## What the double integral states

In an n-channel MOSFET on p-type silicon, let $x$ be the depth below the oxide and $y$ the distance from source ($y=0$) to drain ($y=L$). The channel width is $W$. The Pao-Sah drain current is

$$
I_D=q\mu\frac{W}{L}\int_{V_S}^{V_D}dV\int_{\delta}^{\psi_s(V)}\frac{(n_i^2/N_A)\,e^{(\psi-V)/\phi_t}}{E(\psi,V)}\,d\psi ,
$$

with the surface potential $\psi_s(V)$ fixed by the gate:

$$
V_G-V_{FB}=\psi_s+\frac{\varepsilon E(\psi_s,V)}{C_{ox}} .
$$

The inner integral counts the channel electrons per unit area. The outer integral adds up their contribution from source to drain.

## Conventions and common premises

- The potential $\psi$ is zero in the neutral bulk. $V_G$, $V_S$ and $V_D$ are measured from the bulk contact, and $0\le V_S<V_D$.
- $V$ is the electron quasi-Fermi potential measured from the bulk Fermi potential. It depends on $y$ alone, with $V(0)=V_S$ and $V(L)=V_D$.
- $\phi_t=k_BT/q$ is the thermal voltage, with $q>0$. $C_{ox}$ is the oxide capacitance per unit area and $\varepsilon$ the permittivity of silicon.
- $I_D$ is positive when conventional current flows from drain to source inside the channel.
- The acceptors are uniform and fully ionised. Carriers follow Boltzmann statistics, and holes are in equilibrium with the bulk.
- The mobility $\mu$ is constant. Potentials vary so slowly along $y$ that Poisson's equation can be taken in the depth direction.
- The channel is the region $\psi\ge\delta$, where $\delta>0$ is a fixed potential. In steady state, without recombination and without net current through its lower edge, it carries the same $I_D$ at each $y$.

The carrier densities are

$$
p=N_Ae^{-\psi/\phi_t},\qquad n=\frac{n_i^2}{N_A}e^{(\psi-V)/\phi_t}.
$$

### The field as a function of potential

Poisson's equation in depth reads

$$
\varepsilon\frac{\partial^2\psi}{\partial x^2}=q\left[N_A\left(1-e^{-\psi/\phi_t}\right)+n\right].
$$

Let $E=-\partial\psi/\partial x$. Multiplying by $\partial\psi/\partial x$ and integrating gives

$$
\frac{\varepsilon E^2}{2}=q\left[N_AS(\psi)+\phi_t\,n(\psi,V)\right],\qquad
S(\psi)=\psi+\phi_t\left(e^{-\psi/\phi_t}-1\right). \tag{1}
$$

Zero field at $\psi=0$ would add the constant $-q\phi_t n(0,V)$ on the right. Equation (1) sets this constant to zero. For $\psi\ge\delta$ and $V\ge0$, this raises $E^2$ by a relative amount of at most $\phi_t n_i^2/[N_A^2S(\delta)]$, because $S$ increases with $\psi$ and $n(\psi,V)\ge n(0,V)$.

For $\psi>0$ we have $S>0$, so $E$ is the positive root and $\psi$ falls with depth. Because $E$ rises with $\psi$, the gate equation has at most one solution $\psi_s$ above $\delta$. Because $E$ falls with $V$ at fixed $\psi$, that solution rises with $V$. The condition $\psi_s(V_S)>\delta$ therefore keeps $\psi_s>\delta$ along the whole channel.

## Route A: quasi-Fermi gradient and a change of variable

**Step 1: local current.** The electron current density along $+y$ is driven by the gradient of the quasi-Fermi potential:

$$
J_y=-q\mu n\frac{dV}{dy}.
$$

**Step 2: sum over depth.** Let $x_\delta(y)$ be the depth at which $\psi=\delta$. Drain current flows along $-y$, so

$$
I_D=-W\int_0^{x_\delta}J_y\,dx=q\mu W\frac{dV}{dy}\int_0^{x_\delta}n\,dx .
$$

The gradient leaves the integral because $V$ does not depend on $x$.

**Step 3: replace depth by potential.** At fixed $y$, $dx=-d\psi/E$. The surface $x=0$ maps to $\psi_s$, and $x_\delta$ maps to $\delta$. Reversing the limits removes the minus sign:

$$
\int_0^{x_\delta}n\,dx=\int_\delta^{\psi_s(V)}\frac{n(\psi,V)}{E(\psi,V)}\,d\psi .
$$

The right side depends on $y$ through $V(y)$ alone.

**Step 4: integrate along the channel.** Since $I_D$ is the same at each $y$, integration from $0$ to $L$ gives

$$
I_DL=q\mu W\int_{V_S}^{V_D}dV\int_\delta^{\psi_s(V)}\frac{n(\psi,V)}{E(\psi,V)}\,d\psi .
$$

Dividing by $L$ and inserting $n$ gives the Pao-Sah integral. The profile $V(y)$ itself was not needed.

## Route B: force balance and a difference between channel ends

This route keeps drift and diffusion separate. It turns the electric force on the electrons into derivatives along the channel, and so integrates the current before any integral over $V$ appears. Subscripts $x$ and $y$ on $\psi$ and $n$ denote partial derivatives.

**Step 1: zero current in depth.** With the Einstein relation $D=\mu\phi_t$, zero current along $x$ means $n\psi_x=\phi_tn_x$. Its solution is $n=N(y)e^{\psi/\phi_t}$. Writing $N=(n_i^2/N_A)e^{-V/\phi_t}$ defines $V(y)$ and reproduces the common electron density.

**Step 2: drift and diffusion along the channel.** The current density is $J_y=-q\mu n\psi_y+q\mu\phi_tn_y$, hence

$$
\frac{I_D}{\mu W}=\int_0^{x_\delta}\left(qn\psi_y-q\phi_tn_y\right)dx. \tag{2}
$$

**Step 3: rewrite the force.** Poisson's equation gives $qn=\varepsilon\psi_{xx}-qN_AS'(\psi)$. Two identities then apply:

$$
\psi_{xx}\psi_y=\frac{\partial}{\partial x}(\psi_x\psi_y)-\frac{\partial}{\partial y}\frac{\psi_x^2}{2},
\qquad S'(\psi)\psi_y=\frac{\partial S}{\partial y}.
$$

Equation (2) becomes

$$
\frac{I_D}{\mu W}=\varepsilon\left[\psi_x\psi_y\right]_0^{x_\delta}
-\int_0^{x_\delta}\frac{\partial}{\partial y}\left(\frac{\varepsilon E^2}{2}+qN_AS+q\phi_tn\right)dx .
$$

By equation (1), the bracket under the integral equals $\varepsilon E^2$.

**Step 4: treat the two edges.** At the surface $\psi_x=-E_s$, where $E_s=E(\psi_s,V)$, so the lower limit contributes $+\varepsilon E_s\,d\psi_s/dy$. At the lower edge of the channel, differentiating $\psi(x_\delta(y),y)=\delta$ gives $\psi_y=E_\delta\,dx_\delta/dy$, where $E_\delta=E(\delta,V)$. The upper limit therefore contributes $-\varepsilon E_\delta^2\,dx_\delta/dy$.

Moving $d/dy$ outside the integral adds a term for the moving limit:

$$
-\int_0^{x_\delta}\frac{\partial(\varepsilon E^2)}{\partial y}dx
=-\frac{d}{dy}\int_0^{x_\delta}\varepsilon E^2dx+\varepsilon E_\delta^2\frac{dx_\delta}{dy}.
$$

The two edge terms cancel. With $E\,dx=-d\psi$,

$$
\frac{I_D}{\mu W}=\varepsilon E_s\frac{d\psi_s}{dy}-\frac{d}{dy}\int_\delta^{\psi_s}\varepsilon E\,d\psi .
$$

**Step 5: use the gate equation.** Since $\varepsilon E_s=C_{ox}(V_G-V_{FB}-\psi_s)$, the first term is also a derivative along $y$. Define

$$
G(V)=C_{ox}\left[(V_G-V_{FB})\psi_s-\frac{\psi_s^2}{2}\right]-\int_\delta^{\psi_s}\varepsilon E(\psi,V)\,d\psi .
$$

Then $I_D=\mu W\,dG/dy$, and integration along the channel gives

$$
I_D=\mu\frac{W}{L}\left[G(V_D)-G(V_S)\right]. \tag{3}
$$

**Step 6: recover the double integral.** Differentiate $G$ with respect to $V$ at fixed gate voltage:

$$
\frac{dG}{dV}=\left[C_{ox}(V_G-V_{FB}-\psi_s)-\varepsilon E_s\right]\frac{d\psi_s}{dV}
-\int_\delta^{\psi_s}\varepsilon\frac{\partial E}{\partial V}\,d\psi .
$$

The square bracket vanishes by the gate equation. Differentiating equation (1) at fixed $\psi$ gives $\varepsilon E\,\partial E/\partial V=-qn$. Therefore

$$
\frac{dG}{dV}=q\int_\delta^{\psi_s(V)}\frac{n(\psi,V)}{E(\psi,V)}\,d\psi .
$$

Writing $G(V_D)-G(V_S)$ as the integral of $dG/dV$ turns equation (3) into the Pao-Sah double integral.

## Worked example

Take $T=$ 300 K, $N_A=$ 10¹⁵ cm$^{-3}$ and an oxide of 100 nm. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The assumed model parameters are an oxide dielectric constant of 3.9, $n_i=$ 10¹⁰ cm$^{-3}$, $\mu=$ 600 cm$^2$/(V s) and $W/L=$ 10. The source is at the bulk potential, $V_S=0$.

These inputs give $\phi_t=$ 25.9 mV and $C_{ox}=$ 34.5 nF/cm$^2$. The lower limit is chosen as $\delta=\phi_t\ln(N_A/n_i)=$ 0.298 V, the potential at which $n=n_i$ for $V=0$. The bound on the relative change of $E^2$ from the dropped constant is 9.5 × 10⁻¹².

For the outer integral, it is convenient to use $\psi_s$ as the variable. Solving the gate equation for $V$ gives

$$
V=\psi_s-\phi_t\ln\frac{N_A^2H(\psi_s)}{\phi_tn_i^2},\qquad
H=\frac{C_{ox}^2(V_G-V_{FB}-\psi_s)^2}{2q\varepsilon N_A}-S(\psi_s).
$$

Thus $dV=\left(1-\phi_tH'/H\right)d\psi_s$, and no root search is needed inside the double integral. The gate equation is solved at the two ends to obtain the limits.

| $V_G-V_{FB}$ (V) | $V_D$ (V) | $\psi_s$ at source (V) | $\psi_s$ at drain (V) | $I_D$, double integral (A) | $I_D$, equation (3) (A) |
|---|---|---|---|---|---|
| 0.8 | 0.1 | 0.4545 | 0.4545 | 2.433 × 10⁻¹⁰ | 2.433 × 10⁻¹⁰ |
| 3 | 1 | 0.7634 | 1.726 | 2.451 × 10⁻⁴ | 2.451 × 10⁻⁴ |

In the first row, the source surface potential lies between $\delta$ and $2\delta$, which is the weak-inversion range by the usual definition. In the second row, it lies above $2\delta$, in strong inversion. The same integral serves both rows.

Raising $V_D$ from 0.1 V to 1 V hardly changes the current in weak inversion, but increases it clearly in strong inversion. The curves show $I_D$ from equation (3) against $V_G-V_{FB}$ at these two drain voltages, with $V_S=0$ and the other parameters of the example held fixed. Both run smoothly through the vertical line, where the source surface potential equals $2\delta$.

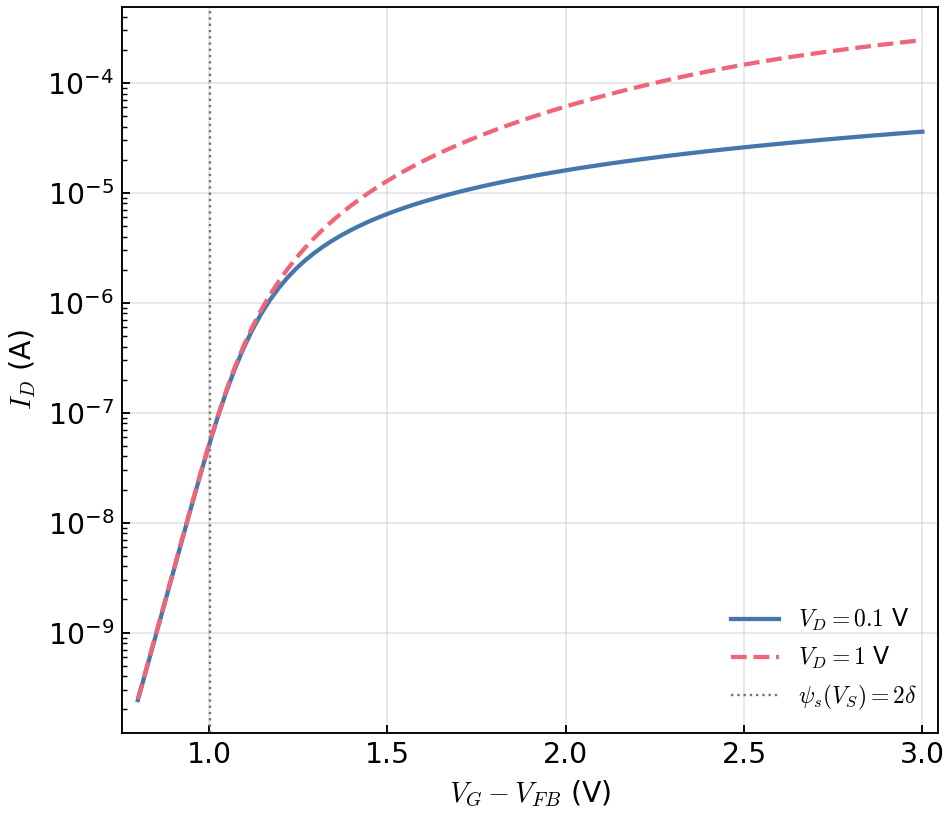

For saturation, keep $V_G-V_{FB}=$ 3 V. Equation (3) gives 2.785 × 10⁻⁴ A at $V_D=$ 2.5 V and 2.785 × 10⁻⁴ A at $V_D=$ 3.5 V. The two currents differ by a relative amount below 0.0001. The reason is visible in the inner integral: at the drain end $n$ contains $e^{-V/\phi_t}$, while $\psi_s$ stays below $V_G-V_{FB}$, so further increments of $V$ add little current.

## What each route assumes

Both routes use the common premises. In particular, both take $V$ independent of depth and the same $I_D$ at each $y$. They use these premises differently.

| Point | Route A | Route B |
|---|---|---|
| Transport law | Current proportional to $n\,dV/dy$ | Drift plus diffusion, with $D=\mu\phi_t$ |
| Depth condition | $V$ independent of $x$ | Zero current along $x$, which yields such a $V$ |
| Poisson's equation | Supplies the function $E(\psi,V)$ | Also converts the electric force into derivatives |
| Gate equation | Sets the upper limit $\psi_s(V)$ | Also makes the surface term a derivative along $y$ |
| Mobility | Taken out of the depth integral in Step 2 | Taken out before integration by parts |

The transport laws agree under Boltzmann statistics. Inserting $n_y=n(\psi_y-dV/dy)/\phi_t$ into the drift-diffusion current gives $J_y=-q\mu n\,dV/dy$.

The mobility premise can be relaxed in Route A. If $\mu$ is a function of $\psi$ and $V$, Steps 2 to 4 still hold with $\mu(\psi,V)$ kept inside the double integral. Route B, as written, uses constant $\mu$ twice: to take it out of the depth integral in equation (2), and to integrate $dG/dy$ along the channel in Step 5.

Neither route replaces the electrons by a sheet of zero thickness or drops the diffusion current. Within the common premises, and with $\psi_s(V_S)>\delta$, the result therefore covers weak inversion, strong inversion and saturation with one expression.